How one molecule responds in a small isolated gas

Lecturer: Take a molecular dynamics run with N = 32 equal hard spheres in a cube with fixed, smooth, elastically reflecting walls. The spheres model the translational motion of process-gas molecules; internal motion is left out. The total energy E is set through 2E/(dN) = kT₀, where d = 3 is the dimension, k is the Boltzmann constant and T₀ = 600 K. This defines T₀ and gives E = 2.48 eV.

Two quantities are read from one tagged molecule. The first is the excess kurtosis of a velocity component v, γ = ⟨v⁴⟩/⟨v²⟩² − 3. The second is the probability Q that its kinetic energy ε exceeds ε* = 0.3 eV. Predict the response of γ and Q to each of these changes, made one at a time:

(a) The sphere diameter is changed.
(b) N is raised to 64 at the same T₀.
(c) E is doubled at the same N.
(d) The walls are replaced by periodic boundaries, with total momentum zero.
(e) The spheres become discs moving in a plane, at the same N and T₀.
(f) The mass of the tagged molecule is doubled.

Student: Hard spheres collide. Why should an ideal-gas result apply to them?

Lecturer: The potential energy is zero in every allowed configuration, so E is all kinetic. The premise is that time averages over the run equal microcanonical averages. Their weight is a position factor, which forbids overlap, times a velocity factor, which fixes the kinetic energy. With equal masses m, the vector of all dN velocity components is then uniformly distributed on a sphere of radius √(2E/m).

That settles (a). The diameter enters the position factor and not the velocity factor, so γ and Q do not change, as long as the spheres fit in the box and the premise holds.

Student: If the velocity factor is that simple, why don't I get the Maxwell distribution?

Lecturer: Because the other molecules have a finite energy supply. For j velocity components, the volume of velocity space between kinetic energies K and K + dK is proportional to K^(j/2−1) dK. The tagged molecule has j = d and energy ε. The others have j = d(N−1) and energy E − ε. Multiply the two factors and normalise:

p(ε) = (1/E) (ε/E)^(d/2−1) (1 − ε/E)^(d(N−1)/2−1) / B(d/2, d(N−1)/2)

for 0 < ε < E and N ≥ 2, where B is the beta function. The mean is E/N, by symmetry among the molecules.

Student: And the kurtosis?

Lecturer: Let n = dN, and let c₁, …, cₙ be the components of a uniformly distributed unit vector. Since the squares add to 1, ⟨c₁²⟩ = 1/n. Write A = ⟨c₁⁴⟩ and D = ⟨c₁²c₂²⟩. The combination (c₁ + c₂)/√2 is distributed like c₁, so (A + 3D)/2 = A, which gives A = 3D. Squaring the sum of squares gives nA + n(n−1)D = 1. Hence A = 3/[n(n+2)], and

γ = n²A − 3 = −6/(dN + 2).

For the reference run γ = −0.0612.

Student: For Q I have an integral over p(ε). How can I see the sign of a response without evaluating it?

Lecturer: Expand in 1/N at fixed T₀. Put y = ε/(kT₀), Y = ε*/(kT₀) and a = d/2. Then ε/E = 2y/n, and the logarithm of the second factor in p is

[(n−d)/2 − 1] ln(1 − 2y/n) = −y + [2(a+1)y − y²]/n + O(1/n²).

The leading term gives the Maxwell energy distribution y^(a−1) e^(−y)/Γ(a), for which ⟨y⟩ = a and ⟨y²⟩ = a(a+1). Normalisation fixes the constant in the correction:

p(y) = [y^(a−1) e^(−y)/Γ(a)] {1 + [2(a+1)y − y² − a(a+1)]/(dN)} + O(1/N²).

The correction can be integrated directly, because

d/dy [y^a e^(−y) (y − a − 1)] = y^(a−1) e^(−y) [2(a+1)y − y² − a(a+1)].

Integrate p from 0 to Y and subtract from 1:

Q = Q_M − C/N + O(1/N²), with C = Y^a e^(−Y) (Y − a − 1)/[d Γ(a)].

Here Q_M is the Maxwell value. For d = 3 it is Q_M = erfc(√Y) + 2√(Y/π) e^(−Y).

Student: So the finite energy supply lowers Q if Y exceeds a + 1 and raises it if Y is smaller, to first order?

Lecturer: Yes. Here Y = 5.80 and a + 1 = 5/2, so the first-order correction is negative. The Maxwell value is 0.887 %. The full integral over p(ε) gives Q = 0.723 % for the reference run. Now predict (b).

Student: More molecules means a larger energy supply, so both quantities move towards Maxwell. The magnitude of γ falls by the factor (3N+2)/(6N+2), which is one half plus 1/(6N+2). The first-order deficit in Q is halved, so Q should rise by C/(2N).

Lecturer: The calculation gives γ = −0.0309. Your first-order rise in Q is 0.0819 percentage points. The full integrals give a rise of 0.0818 percentage points, to Q = 0.805 %.

The finite energy supply raises Q above its Maxwell value at low thresholds and lowers it at high ones, with the change of sign close to Y = 5/2, or ε* = 0.129 eV. Going from N = 32 to N = 64 roughly halves the deviation on both sides. The curves show Q − Q_M from the full integrals against the threshold ε*, for the walled cube with T₀ held at 600 K.

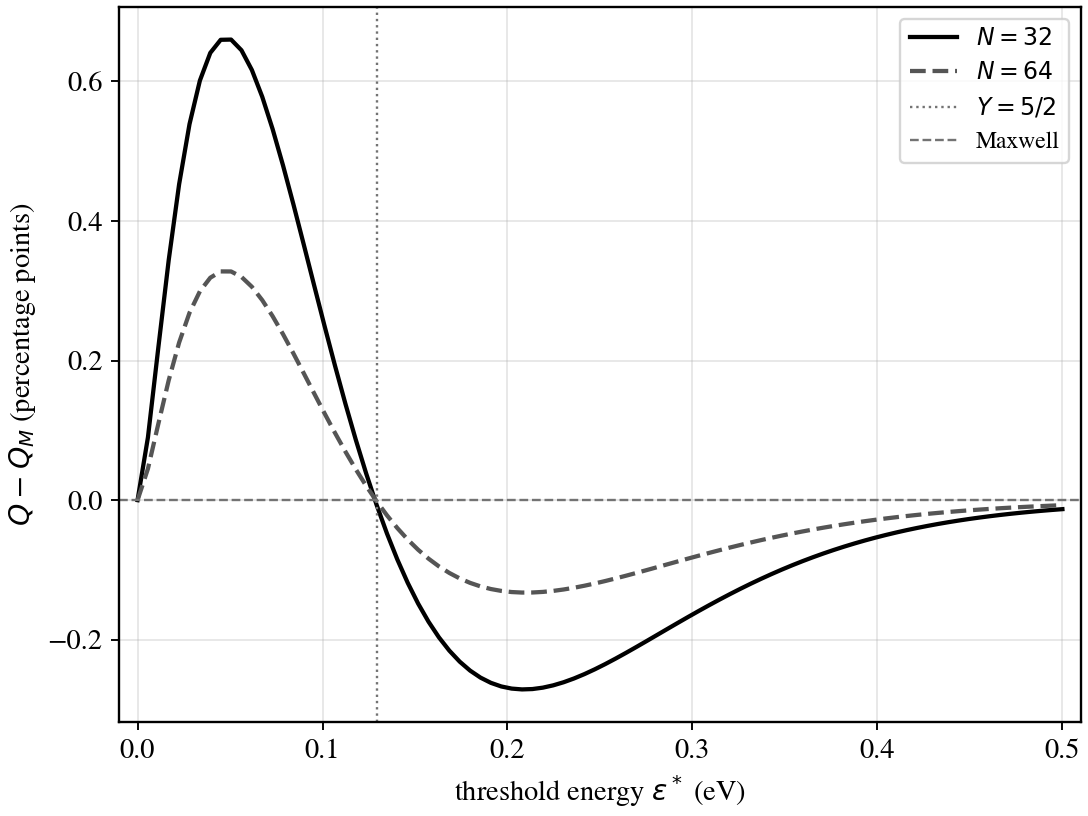

Student: For (c), E is doubled. That is also a larger energy supply. Shouldn't γ move towards zero again?

Lecturer: Look at what the formula contains. γ depends on dN and not on E. Doubling E multiplies every velocity by √2 in distribution, and the ratio ⟨v⁴⟩/⟨v²⟩² is unaffected. What counts for the shape is the number of components that share the energy.

Student: But Q has a fixed threshold. It must rise, because ε*/E is halved and the integral starts lower.

Lecturer: Correct. For the size, take the term 2√(Y/π) e^(−Y), which dominates Q_M at large Y. Halving Y multiplies it by e^(Y/2)/√2 = 12.9. That is the estimate. The full integral gives Q = 12.0 %, a rise by the factor 16.6.

Student: In (d) the walls disappear. The energy and the number of molecules are the same. Why should a velocity distribution notice the boundary?

Lecturer: The boundary decides what is conserved. Reflecting walls change the total momentum; periodic boundaries conserve it. The premise now becomes that the velocities are uniformly distributed on the part of the sphere where they add to zero.

For each direction in space, this removes one axis, (1, …, 1)/√N, from the N velocity components. The tagged molecule's axis has a component 1/√N along the removed one, so its projection on the remaining space has squared length 1 − 1/N. The tagged velocity component is therefore √(1 − 1/N) times an ordinary coordinate on a sphere in d(N−1) dimensions. The scale factor cancels in the kurtosis:

γ = −6/[d(N−1) + 2].

Student: If N−1 sets of components share E, doesn't the mean energy rise to E/(N−1)?

Lecturer: The projection compensates. The mean is (1 − 1/N) E/(N−1) = E/N, as symmetry requires. In fact the whole energy distribution is that of a walled run with N−1 molecules and total energy E(1 − 1/N), which has the same T₀. Use that to predict the response.

Student: Then removing the walls acts like removing one molecule, the reverse of (b). The magnitude of γ grows and Q falls.

Lecturer: The calculation gives γ = −0.0632, against −0.0612 with walls. Q falls by 0.00526 percentage points, to 0.718 %.

Student: In (e), discs have two velocity components each. The number of components sharing the energy falls by a third, so the magnitude of γ grows by the factor (3N+2)/(2N+2), which tends to 3/2 at large N. For Q, I would argue from the Maxwell limit: at the same T₀, a third component adds energy that is never negative, so losing it lowers Q.

Lecturer: Both signs are right. For the discs, γ = −0.0909. The total energy at the same T₀ is now NkT₀, and the integral is elementary:

Q = (1 − Y/N)^(N−1) = 0.203 %.

Student: For (f), back in the walled cube, the tagged molecule is twice as heavy. It moves more slowly, so does it carry less energy?

Lecturer: Use the scaled velocities w = √(mass) · v. The total kinetic energy is half the sum of all w², and the change of variables has a constant Jacobian. The vector of all w components is therefore uniformly distributed on a sphere, whatever the masses are. The energy distribution and Q do not change. The heavier molecule has half the previous ⟨v²⟩, which its doubled mass compensates, and γ keeps its value because a change of scale cancels.

Student: So I can ignore the mass in the periodic run as well?

Lecturer: Test that with the projection. Zero momentum now reads Σ √mᵢ wᵢ = 0 in each direction. The removed axis has the component √(m₁/M) along the tagged molecule's axis, where m₁ is the tagged mass and M is the total mass. The squared length of the projection is 1 − m₁/M, so

⟨ε⟩ = E (1 − m₁/M)/(N−1).

Student: With the tagged mass doubled, m₁/M = 2/(N+1), and that gives ⟨ε⟩ = E/(N+1). Before the mass change it was E/N. So here the heavier molecule does carry less energy!

Lecturer: It does, because it had the largest share in the centre-of-mass motion, and zero total momentum removes that motion. The mean energy falls by the fraction 1/(N+1), or 3.03 %. The upper limit of ε falls from E(1 − 1/N) to E[1 − 2/(N+1)], while the exponents of the distribution stay the same. The distribution is compressed towards zero, so Q falls as well, from 0.718 % to 0.595 %. The kurtosis remains at −0.0632, since compression is again a change of scale.